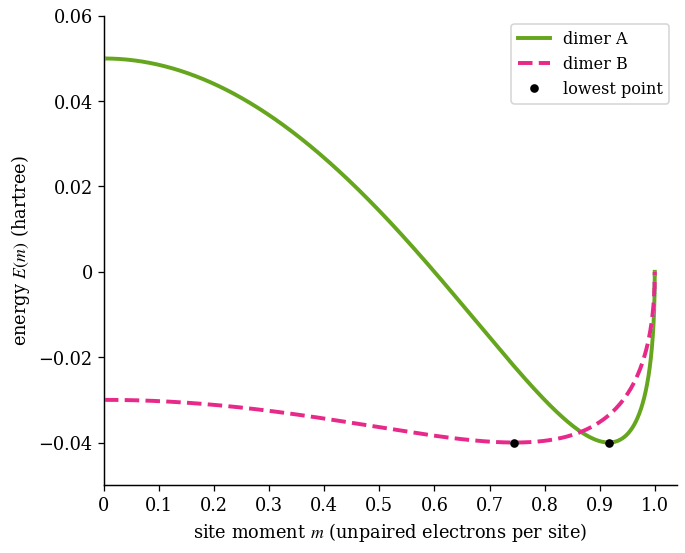

**Claim:** Two half-filled Hubbard dimers whose unrestricted Hartree–Fock (UHF) minima are equally deep have the same $t^2/U$, and therefore the same singlet–triplet gap.

The first half is right. With hopping $t$ and on-site repulsion $U$, a broken-symmetry minimum lies at $-2t^2/U$, and the two black dots are level. The second half fails, and the evidence is at the left edge, where the curves start at very different heights.

Each curve is the energy of a single determinant with one electron per site on average, constrained to site moment $m$. The overlap of its up- and down-spin orbitals is $y=\sqrt{1-m^2}$, and

$$E=-2ty+\frac U2y^2 .$$

This is a parabola in $y$ with its lowest point at $y=2t/U$. The left edge of the figure is $y=1$ and the right edge is $y=0$, so the heights of the two ends above the dot are

$$h_L=\frac U2\left(1-\frac{2t}{U}\right)^2,\qquad h_R=\frac{2t^2}{U}.$$

Their ratio contains only the hidden parameter $U/t$:

$$\frac Ut=2\left(1+\sqrt{\frac{h_L}{h_R}}\right).$$

Both curves have the same $h_R$, so $h_L$ alone tells them apart. Read it for each curve: the green one gives $U/t=5$, the magenta one $U/t=3$. The horizontal positions of the dots have not been used, so they serve as a check. They should lie at $m=\sqrt{1-4t^2/U^2}$, and they do.

The common depth then sets the scale, through $t=\tfrac12h_R\,(U/t)$:

| | $t$ (hartree) | $U$ (hartree) |
|---|---|---|
| dimer A | 0.10 | 0.50 |
| dimer B | 0.06 | 0.18 |

The exact triplet lies at zero energy, so the exact singlet–triplet gap is

$$J=\sqrt{\frac{U^2}{4}+4t^2}-\frac U2 ,$$

which is 0.070 hartree for A and 0.060 hartree for B. The superexchange formula $4t^2/U$ assigns 0.080 to both. It is the leading term at large $U/t$, and the dimer with the lower left end is further from that limit.

**What survives of the claim:** equal UHF depths imply equal gaps only to leading order in $t/U$. The moments at the dots do not survive in the exact ground state either: it is a singlet with zero site moment in both dimers. Even so, the broken-symmetry curve carries enough information to recover both parameters, and with them the exact gap.